Thinning a die: which harmonics of the surface power get cooler, and which get hotter?

QUESTION

A GaAs die of thickness d is bonded to a metal base that is cooled from below by liquid jets. Heat enters through the top face of the die in a fixed pattern. I describe everything below the die by one coefficient h: at each point of the die's lower face, the heat flux that leaves equals h times the local temperature excess over the coolant.

If I grind the die thinner, the heat has a shorter way down, but it also has less material in which to spread sideways. These two effects pull the surface temperature in opposite directions. Suppose I split the power pattern into harmonics of wavenumber s. For which s does thinning lower the temperature amplitude at the top face, and for which does it raise it? Is there a wavenumber at which the thickness drops out? I would like two separate derivations, and I would like to know what each one assumes, including what happens if the metal base itself spreads heat.

ANSWER

Short answer. Let k be the thermal conductivity of the die. With h held fixed, thinning

- lowers the surface amplitude of every harmonic with s < h/k,
- raises the surface amplitude of every harmonic with s > h/k,
- leaves the harmonic with s = h/k unchanged, with a response of 1/h at every thickness.

So the comparison is between ks and h. The thickness sets how much the amplitude changes, but not the direction of the change.

CONVENTIONS

The depth z runs downward from the top face at z = 0 to the lower face at z = d. The temperature excess over the coolant is θ, and heat flux counts as positive when it flows downward. The state is steady, k is uniform and isotropic, and the side walls are insulated.

For a rectangular die with sides L and M and one corner at the origin, the harmonics are

    C(x, y) = cos(mπx/L) cos(nπy/M),   s² = (mπ/L)² + (nπ/M)²,

with m, n = 0, 1, 2, ... Each has zero slope at the side walls, and its in-plane Laplacian is −s²C. The problem is linear and k and h are uniform, so each harmonic of the power produces the same harmonic of the temperature and no other. The case m = n = 0 is the mean power, with s = 0.

Let the flux entering the top face be q C(x, y) with q > 0, and let the top-face temperature excess be Θ(0) C(x, y). The surface response is

    G = Θ(0)/q.

Its unit is m² K/W. "Cooler" and "hotter" refer to the amplitude of the harmonic: where C is negative, a larger amplitude means a lower local temperature.

ROUTE 1: SOLVE THE FIELD, THEN DIFFERENTIATE

Step 1. The equation for the depth profile.

Put θ = Θ(z) C(x, y) into Laplace's equation. The in-plane part gives −s²Θ, so

    Θ″ = s²Θ.

The flux condition at the top and the cooling condition at the bottom are

    −kΘ′(0) = q,   −kΘ′(d) = hΘ(d).

Step 2. The solution for s > 0.

It is convenient to measure distance from the lower face:

    Θ(z) = A cosh[s(d − z)] + B sinh[s(d − z)].

At z = d this gives Θ(d) = A and Θ′(d) = −sB. The cooling condition becomes ksB = hA, hence B = hA/(ks).

At z = 0 the flux condition gives

    q = ks(A sinh sd + B cosh sd) = A(ks sinh sd + h cosh sd).

The surface amplitude is

    Θ(0) = A cosh sd + B sinh sd = A(ks cosh sd + h sinh sd)/(ks).

Step 3. The response.

Define the two combinations

    N = ks cosh sd + h sinh sd,
    D = h cosh sd + ks sinh sd.

Dividing Θ(0) by q removes A:

    G = N/(ksD).

Division of N and D by cosh sd gives the equivalent form

    G = (ks + h t)/[ks(h + ks t)],   t = tanh sd.

Step 4. The derivative with respect to thickness.

Differentiating the two combinations with respect to d gives N′ = sD and D′ = sN. The quotient rule then yields

    dG/dd = (N′D − ND′)/(ksD²) = (D² − N²)/(kD²).

In D² − N² the cross terms 2hks sinh sd cosh sd cancel. What remains is

    D² − N² = (h² − k²s²)(cosh² sd − sinh² sd) = h² − k²s².

Therefore

    dG/dd = (h² − k²s²)/(kD²).

The denominator is positive. The sign of the derivative is the sign of h − ks, whatever the thickness. For ks < h the response grows with thickness, so thinning lowers it. For ks > h the response falls with thickness, so thinning raises it. Since the sign is the same at all d, this holds for a large reduction in thickness as well as for a small one.

Step 5. The mean power, s = 0.

Here Θ″ = 0, the flux is q at every depth, and the two resistances add:

    G = 1/h + d/k.

Thinning lowers this too, so s = 0 belongs with the harmonics below h/k.

Step 6. The harmonic that does not respond.

Subtracting 1/h from G gives

    G − 1/h = (h² − k²s²) sinh sd/(hksD).

At s = h/k the right-hand side is zero for every d, so G = 1/h. The field shows why. For this wavenumber it is

    Θ(z) = (q/h) exp(−sz).

At every depth its downward flux is ksΘ = hΘ. Each horizontal plane thus already satisfies the cooling condition, and the die can be cut off at any plane without disturbing the field above it. The lower-face amplitude is (q/h) exp(−sd), which does rise on thinning.

ROUTE 2: ADD A THIN SHEET, WITHOUT SOLVING THE FIELD

This route treats thickness as the running variable. Let Z(y) be the surface response of a die of thickness y. At zero thickness the flux enters the base directly, so Z(0) = 1/h.

Step 1. Heat balance of one sheet.

Lay a sheet of the same material, of small thickness δ, on a die of thickness y, and move the heat input to the new top face. Let the flux amplitude there be q and the new surface amplitude be T.

The sheet does two things.

- It carries heat sideways. The lateral flux is −k times the in-plane gradient, and its divergence is ks²T C(x, y). Over the thickness δ this diverts an amount ks²Tδ from the vertical flux. The flux amplitude entering the old surface is q − ks²Tδ.
- It adds a temperature drop. The vertical flux through the sheet needs a difference qδ/k.

Both statements are correct to first order in δ. The old surface responds with Z(y) to the flux that it receives, so

    T = Z(y)(q − ks²Tδ) + qδ/k.

Divide by q and write T/q = Z(y + δ):

    Z(y + δ) = Z(y) + δ/k − ks²δ Z(y) Z(y + δ).

Subtract Z(y), divide by δ and let δ go to zero:

    dZ/dy = 1/k − ks²Z².

The first term is the added vertical resistance. The second is the relief from lateral spreading. The competition described in the question is now one equation.

Step 2. The constant solution.

For s > 0 the right-hand side vanishes at the positive value

    Z* = 1/(ks).

A response that starts at Z* stays there. The start is Z(0) = 1/h, so this happens when ks = h, and then Z = 1/h at every thickness.

Step 3. The direction of change on either side.

The right-hand side is a polynomial in Z, so two solutions that share a value at one thickness are the same solution. No other solution can therefore reach the constant Z* at a finite thickness.

If 0 < ks < h, then Z(0) = 1/h lies below Z*. The response remains below Z*, where dZ/dy > 0. It grows with thickness, and thinning lowers it.

If ks > h, then Z(0) lies above Z*. The response remains above Z*, where dZ/dy < 0. It falls with thickness, and thinning raises it.

If s = 0, then dZ/dy = 1/k > 0, and thinning again lowers the response.

This is the criterion, obtained without hyperbolic functions. It also bounds the response: for s > 0 and s ≠ h/k, the value of Z lies between 1/h and 1/(ks). Thinning moves every harmonic toward the common value 1/h, from above if s < h/k and from below if s > h/k.

Step 4. The size of the change.

The equation can also be integrated. With w = ksZ it reads dw/dy = s(1 − w²), and therefore

    (1 − w)/(1 + w) = c exp(−2sy),   c = (h − ks)/(h + ks).

The constant c follows from w(0) = ks/h. Solving for Z at y = d gives

    Z(d) = (1/ks) [1 − c exp(−2sd)]/[1 + c exp(−2sd)].

Writing out the exponentials in N and D turns this into the G of Route 1. The two routes thus agree in magnitude as well as in sign.

A NUMERICAL CASE

I give the model die an assumed conductivity k = 50 W/(m K) and an assumed base coefficient h = 5 W/(cm² K). The temperatures below belong to this model and are not material data for GaAs. The threshold is

    s = h/k = 1 per mm,

which corresponds to a wavelength 2πk/h = 6.28 mm.

Now thin the die from 0.6 mm to 0.1 mm, with a flux amplitude of 1 W/mm² in each harmonic. The surface amplitudes are:

- wavelength 20 mm: 30.1 K before, 21.8 K after
- threshold wavelength: 20 K before and after
- wavelength 1 mm: 3.19 K before, 4.84 K after

The long harmonic cools and the short one heats.

All three curves cross at s = h/k, where the surface amplitude is q/h = 20 K. They give Θ(0) against wavenumber for dies of thickness 0.6, 0.3 and 0.1 mm, with k = 50 W/(m K), h = 5 W/(cm² K) and q = 1 W/mm² held fixed. To the left of the crossing the thinnest die has the lowest amplitude, and to the right it has the highest.

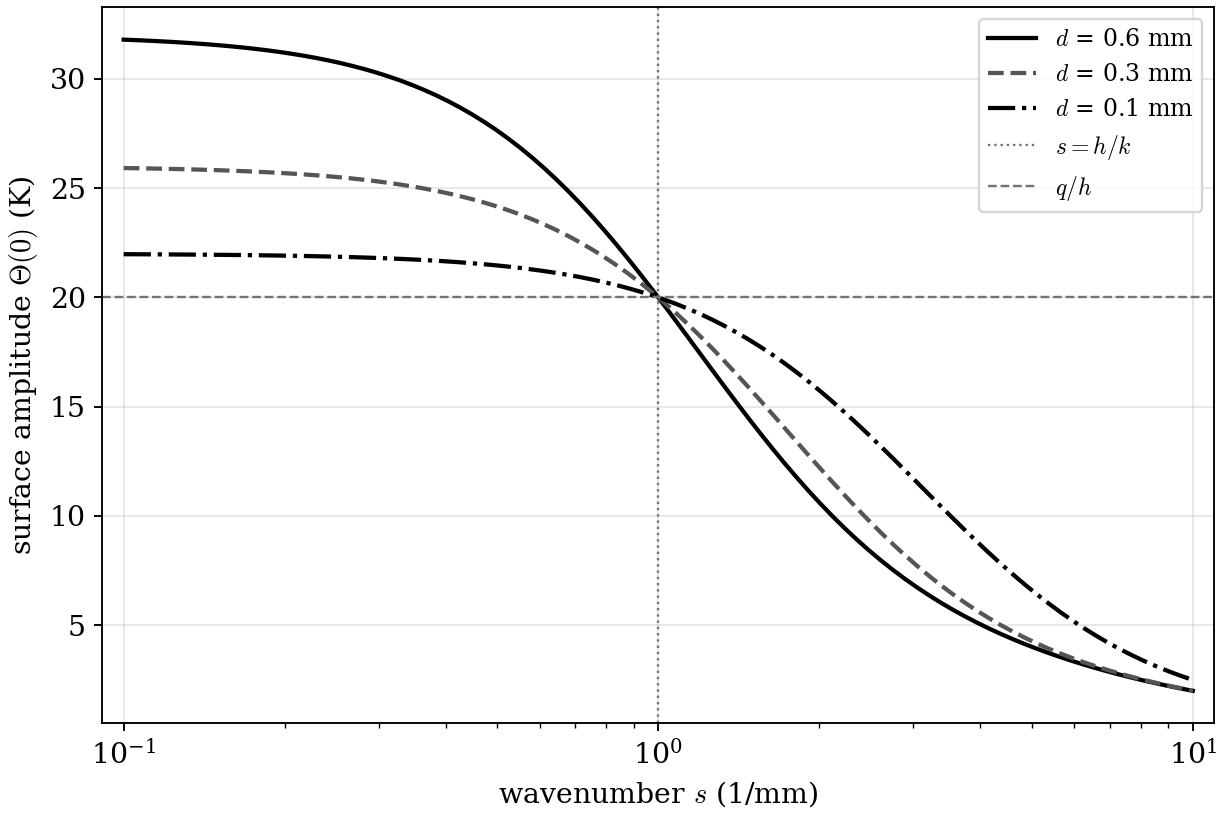

A hot spot contains many harmonics, so its temperature depends on their sum. Take a die of width L = 10 mm with a heated strip of width 0.2 mm along its middle. The strip runs the full length of the die and carries a uniform flux Q = 10 W/mm². The rest of the top face receives no heat. Let f be the strip width divided by L. With x measured from the middle, the power pattern is

    Q [f + Σ (2 sin(nπf)/(nπ)) cos(2πnx/L)],   n = 1, 2, 3, ...

At the centre of the strip each cosine is 1, so the temperature excess there is

    Q [f G(0) + Σ (2 sin(nπf)/(nπ)) G(2πn/L)].

The mean and the n = 1 harmonic lie below the threshold wavenumber, and all harmonics from n = 2 upward lie above it. For the same thinning as before, the mean surface temperature changes by −2 K, while the centre of the strip changes by 10.7 K. The sum is carried far enough that halving the number of terms alters it by less than one part in a million.

In this model the die gets cooler on average and its hot spot gets hotter. The mean temperature alone therefore does not settle whether thinning helps.

WHAT EACH ROUTE ASSUMES

Both routes share these premises:

- The temperature field is steady, and k is uniform, isotropic and independent of temperature.
- All heat enters at the top face, and thinning does not alter its pattern.
- The side walls are insulated.
- The coolant temperature and h are the same before and after thinning.
- The flux into the base at each point depends on the temperature at that same point, through the single coefficient h.

In Route 1, thinning enters as a change of d in a finished formula. This route needs no separate argument about the direction of change, since the sign can be read from the derivative.

Route 2 assumes that the response is a differentiable function of thickness, and that a first-order heat balance is enough in the limit δ → 0. It also uses the uniqueness of solutions of the resulting equation. The sheet is added at the top, whereas grinding removes material from the back. In a uniform die both operations lead to the same final body, so the distinction has no effect.

Route 2 extends easily to a die that conducts differently in the two directions. Let the vertical conductivity be k₁ and the in-plane conductivity k₂. The temperature drop contains k₁ and the lateral spreading contains k₂, so

    dZ/dy = 1/k₁ − k₂s²Z².

Setting Z = 1/h and dZ/dy = 0 moves the threshold to s = h/√(k₁k₂).

IF THE METAL BASE SPREADS HEAT

The last shared premise excludes lateral conduction in the base. It can be relaxed, because both routes work with one harmonic at a time. All they need is a positive ratio of flux to temperature at the lower face of the die, and this ratio must not depend on d. Call it H(s). The criterion then becomes:

    thinning cools the harmonic if ks < H(s) and heats it if ks > H(s).

Let the base have conductivity K and thickness b, the same lateral extent as the die and insulated sides. Let the contact with the die be ideal, and let the jets act on the metal's lower face with coefficient h. The metal is then itself a slab of the kind solved in Route 1. With τ = tanh sb, its surface response is

    Z_m = (Ks + hτ)/[Ks(h + Ksτ)],   H = 1/Z_m.

Subtracting ks and clearing the positive denominator gives

    (H − ks)(Ks + hτ) = s[h(K − kτ) + Ks(Kτ − k)].

Suppose that K > k. Since τ < 1, the first bracket on the right is positive. The second is not negative once τ ≥ k/K. Every harmonic with tanh sb ≥ k/K is therefore cooled by thinning, however short its wavelength.

For an assumed metal with K = 400 W/(m K) and b = 2 mm, and with the same value of h now applied at the jets, this covers all wavelengths up to 100 mm. The harmonic of 1 mm now goes from 3.18 K to 2.03 K on thinning. The direction is opposite to that found with a fixed h at the die's lower face.

A resistive joint between die and metal changes this again. If the joint has resistance R per unit area, then 1/H = R + Z_m, and so H < 1/R. Every harmonic with s ≥ 1/(kR) is heated by thinning, whatever the metal does. For an assumed R = 10 mm² K/W this covers wavelengths up to 2πkR = 3.14 mm. The harmonic of 1 mm then goes from 3.18 K to 4.32 K.

The threshold s = h/k therefore applies when the lower face of the die sees the same coefficient h at every wavenumber. If the coefficient depends on s, compare ks with H(s) for the harmonic in question.